\section*{Egawa field and the onset of double-sided avalanche in a GaN diode}

I treat a reverse-biased p$^+$/n/n$^+$ diode in one dimension and in steady state. The n base, of donor density $N_D$, fills $0<x<W$, with the p$^+$ layer at $x<0$ and the n$^+$ layer at $x>W$. The base is fully depleted. The field points towards $-x$, and $E>0$ denotes its magnitude. Electrons drift towards $+x$ and holes towards $-x$, at constant saturated speeds $v_n$ and $v_p$. I drop diffusion and recombination. The current densities $J_n$, $J_p$ and $J=J_n+J_p$ are magnitudes, $q>0$ is the elementary charge and $\varepsilon$ is the static permittivity.

\subsection*{Problem 1. How does the avalanche current tilt the field?}

I want the slope of $E$ in terms of the two currents.

\textbf{Solution.} The drifting carriers have densities $n=J_n/(qv_n)$ and $p=J_p/(qv_p)$. The space charge is therefore
\begin{equation}
\rho = qN_D+\frac{J_p}{v_p}-\frac{J_n}{v_n}.
\end{equation}
The field component along $+x$ is $-E$, so Gauss's law gives
\begin{equation}
\frac{dE}{dx}=-\frac{1}{\varepsilon}\left(qN_D+\frac{J_p}{v_p}-\frac{J_n}{v_n}\right).
\end{equation}
Donors and holes make the field fall towards the n$^+$ side, and electrons make it rise.

\subsection*{Problem 2. At which current does a second peak appear?}

I assume that all carriers are created by impact ionization inside the base. No electrons then enter from the p$^+$ layer and no holes from the n$^+$ layer:
\begin{equation}
J_n(0)=0,\qquad J_p(W)=0,\qquad J_n(W)=J.
\end{equation}

\textbf{Solution.} Each ionization event adds one electron moving to $+x$ and one hole moving to $-x$, so $dJ_n/dx\ge 0$ while $J$ stays constant. I insert $J_p=J-J_n$ into the slope equation and differentiate:
\begin{equation}
\frac{d^2E}{dx^2}=\frac{1}{\varepsilon}\left(\frac{1}{v_n}+\frac{1}{v_p}\right)\frac{dJ_n}{dx}\ \ge 0 .
\end{equation}
The profile is convex. Its end slopes are
\begin{equation}
E'(0)=-\frac{1}{\varepsilon}\left(qN_D+\frac{J}{v_p}\right),\qquad
E'(W)=\frac{1}{\varepsilon}\left(\frac{J}{v_n}-qN_D\right).
\end{equation}
The slope at $x=0$ is negative at every current. The slope at $x=W$ changes sign at
\begin{equation}
J_E=q\,v_nN_D .
\end{equation}
For $J\le J_E$ convexity keeps $E'\le 0$ throughout the base, and the field has its peak at the p$^+$/n junction. For $J>J_E$ the field passes through a minimum inside the base and rises again to $x=W$. If the n$^+$ doping $N_+$ satisfies $J<qv_nN_+$, the field falls again beyond $W$, so the n/n$^+$ junction carries a second peak. This two-peaked profile is the Egawa field. The threshold $J_E$ does not depend on the ionization law.

\subsection*{Problem 3. What is the breakdown voltage at low current?}

For voltages I need an ionization law. I give electrons and holes the same coefficient and assume
\begin{equation}
\alpha(E)=\frac{1}{W}\exp\!\left(\frac{E-E_c}{E_s}\right).
\end{equation}
Here $E_c$ is the field at which $\alpha W=1$, and $E_s$ sets the steepness.

\textbf{Solution.} With equal coefficients $dJ_n/dx=\alpha J$. Integrating from $J_n(0)=0$ to $J_n(W)=J$ gives the avalanche condition, valid at any current:
\begin{equation}
\int_0^W\alpha\,dx=1 .
\end{equation}
I use $\xi=x/W$, $u=(E-E_c)/E_s$ and the doping parameter
\begin{equation}
s=\frac{qN_DW}{\varepsilon E_s}.
\end{equation}
For $J\to0$ the profile is the straight line $u=u_0-s\xi$. The avalanche condition becomes $e^{u_0}(1-e^{-s})/s=1$, so $u_0=\ln[s/(1-e^{-s})]$. The mean of $u$ is $u_0-s/2$, and the breakdown voltage is
\begin{equation}
V_0=W\left[E_c-E_s\ln\frac{\sinh(s/2)}{s/2}\right].
\end{equation}

\subsection*{Problem 4. What shape has the field above the threshold?}

I keep the same ionization law and take $J\ge J_E$.

\textbf{Solution.} Let $j=J/J_E$ and $r=v_n/v_p$. The curvature equation of Problem 2 becomes
\begin{equation}
\frac{d^2u}{d\xi^2}=\Lambda e^{u},\qquad \Lambda=s\,j\,(1+r),
\end{equation}
and the end slopes become
\begin{equation}
u'(0)=-s_0,\quad s_0=s(1+rj),\qquad u'(1)=s_1=s(j-1).
\end{equation}
The solution with a minimum is
\begin{equation}
u(\xi)=\ln\frac{2\kappa^2}{\Lambda}-2\ln\cos(\kappa\xi-\theta_0),
\end{equation}
because its second derivative is $2\kappa^2/\cos^2(\kappa\xi-\theta_0)$, which equals $\Lambda e^u$. Its first derivative is $2\kappa\tan(\kappa\xi-\theta_0)$. The end slopes then require $\tan\theta_0=s_0/(2\kappa)$ and $\tan(\kappa-\theta_0)=s_1/(2\kappa)$, or
\begin{equation}
\kappa=\arctan\frac{s_0}{2\kappa}+\arctan\frac{s_1}{2\kappa}.
\end{equation}
The left side rises with $\kappa$ and the right side falls from a positive value to zero, so there is one positive root. It is smaller than $\pi$.

The profile hangs like a hammock between its two ends. Since $1/\cos^2=1+\tan^2$, the end values are
\begin{equation}
e^{u(0)}=\frac{s_0^2+4\kappa^2}{2\Lambda},\qquad
e^{u(1)}=\frac{s_1^2+4\kappa^2}{2\Lambda},
\end{equation}
and the lowest field is $E_{\min}=E_c+E_s\ln(2\kappa^2/\Lambda)$. The solution applies while $E_{\min}>0$ and the carrier speeds are saturated there.

\subsection*{Problem 5. Why does the hammock give negative differential resistance?}

I now integrate the field to get the terminal voltage.

\textbf{Solution.} The voltage across the base is
\begin{equation}
V=W\left[E_c+E_s\left(\ln\frac{2\kappa^2}{\Lambda}-2\int_0^1\ln\cos(\kappa\xi-\theta_0)\,d\xi\right)\right].
\end{equation}
The avalanche condition says that the mean of $e^u$ is 1. Jensen's inequality then makes the mean of $u$ negative for any profile that is not flat, so $V<E_cW$. Sagging costs voltage.

For $\Lambda\gg1$ at fixed $s$ and $r$, both end slopes are large, and $\kappa\to\pi$ with $\theta_0\to\pi/2$. With $\int_{-\pi/2}^{\pi/2}\ln\cos\theta\,d\theta=-\pi\ln2$ the voltage approaches
\begin{equation}
V\simeq W\left[E_c+E_s\ln\frac{8\pi^2}{\Lambda}\right].
\end{equation}
Since $\Lambda\propto J$, each doubling of the current lowers the voltage by $E_sW\ln2$ in this limit. The slope of this limiting law is
\begin{equation}
\frac{dV}{dJ}\simeq-\frac{E_sW}{J}.
\end{equation}
In the same limit each doubling raises both end fields by $E_s\ln2$. For $E_s\ll E_c$ this is a small fraction of $E_c$, and in this sense the ends are pinned. The requirement $E_{\min}>0$ restricts the limiting law to $\Lambda<2\pi^2e^{E_c/E_s}$.

The sign of $dV/dJ$ at moderate current has to come from the full voltage formula. The threshold $J_E$ marks the second peak, and the voltage maximum is a separate point that I locate in Problem 7.

\subsection*{Problem 6. What does a buffer postpone?}

I insert an n buffer of density $N_{\mathrm{buf}}>N_D$ between the base and the n$^+$ layer. The buffer is depleted too, and no holes enter it from the n$^+$ layer.

\textbf{Solution.} Inside the buffer $J_n\le J$ and $J_p\ge0$, so
\begin{equation}
\frac{dE}{dx}\le-\frac{1}{\varepsilon}\left(qN_{\mathrm{buf}}-\frac{J}{v_n}\right).
\end{equation}
The field falls all the way to the n$^+$ layer while
\begin{equation}
N_{\mathrm{buf}}>\frac{J}{qv_n}.
\end{equation}
This postpones the peak at the n$^+$ boundary to $J=qv_nN_{\mathrm{buf}}$.

The base/buffer interface needs its own check. Let a fraction $f$ of all pairs be created in the buffer. At the interface $J_n=(1-f)J$ and $J_p=fJ$. The field on the base side rises towards the interface if
\begin{equation}
J\left[1-f\left(1+\frac{v_n}{v_p}\right)\right]>J_E .
\end{equation}
The bracket is at most 1, so this inner peak cannot form at or below $J_E$. It can form above $J_E$ even though the buffer still holds the field down at the n$^+$ boundary.

\subsection*{Problem 7. Where are the thresholds in a vertical 1200 V GaN pn diode?}

The base has $N_D=$ 10¹⁶ cm$^{-3}$ and the rating is 1200 V. I let the current flow along the $c$ axis and use the compiled static dielectric constant 10.4 parallel to $c$ at 300 K (Ioffe Institute).

The other parameters define a model diode and are assumed: $W=$ 6000 nm, $E_c=$ 0.25 V/nm, $E_s=$ 0.03 V/nm, $v_n=$ 1.5 × 10⁷ cm/s and $v_p=$ 10⁷ cm/s.

\textbf{Solution.} The doping parameter is $s=$ 3.48, and the low-current breakdown voltage is $V_0=$ 1417 V, above the rating. The field at the n$^+$ side is then 0.184 V/nm, so the base is indeed depleted throughout.

The second peak appears above
\begin{equation}
J_E=qv_nN_D,
\end{equation}
which is 2.40 × 10⁴ A/cm$^2$. Solving for $\kappa$ and integrating the profile gives:

\begin{center}
\begin{tabular}{ccccc}
$J/J_E$ & $E(0)$ (V/nm) & $E_{\min}$ (V/nm) & $E(W)$ (V/nm) & $V$ (V)\\
\hline
1 & 0.297 & 0.221 & 0.221 & 1449.3\\
2 & 0.304 & 0.227 & 0.244 & 1453.5\\
4 & 0.316 & 0.219 & 0.270 & 1436.3\\
8 & 0.331 & 0.205 & 0.295 & 1390.1
\end{tabular}
\end{center}

From low current to $J_E$ the voltage rises, because the electrons compensate donors and flatten the profile. The voltage at $2J_E$ exceeds those at $J_E$ and $4J_E$, so its maximum on this interval lies inside it. Between $2J_E$ and $4J_E$, and again between $4J_E$ and $8J_E$, the voltage drops. By the mean value theorem each of these intervals contains currents with $dV/dJ<0$. In this model diode the second peak therefore comes first, and negative differential resistance follows at a higher current.

The plot below shows the field across the base at low current and at the four currents of the table, with $N_D=$ 10¹⁶ cm$^{-3}$, $W=$ 6000 nm and the other parameters of the model diode held fixed. The straight low-current profile bends until it is level at $x=W$ for $J=J_E$. Above $J_E$ the field rises again towards the n$^+$ side, and the hammock sags more deeply between its ends as the current grows.

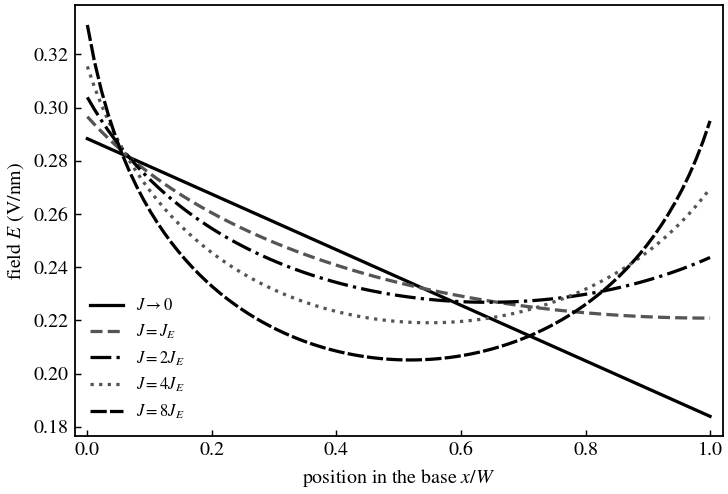

With an assumed buffer density of 10¹⁷ cm$^{-3}$, the peak at the n$^+$ boundary is postponed to 2.40 × 10⁵ A/cm$^2$. If a fraction $f=$ 0.1 of the pairs is created in the buffer, again an assumed value, the inner peak at the base/buffer interface appears above 3.20 × 10⁴ A/cm$^2$. Between these two currents the buffer has moved the second peak to its inner edge.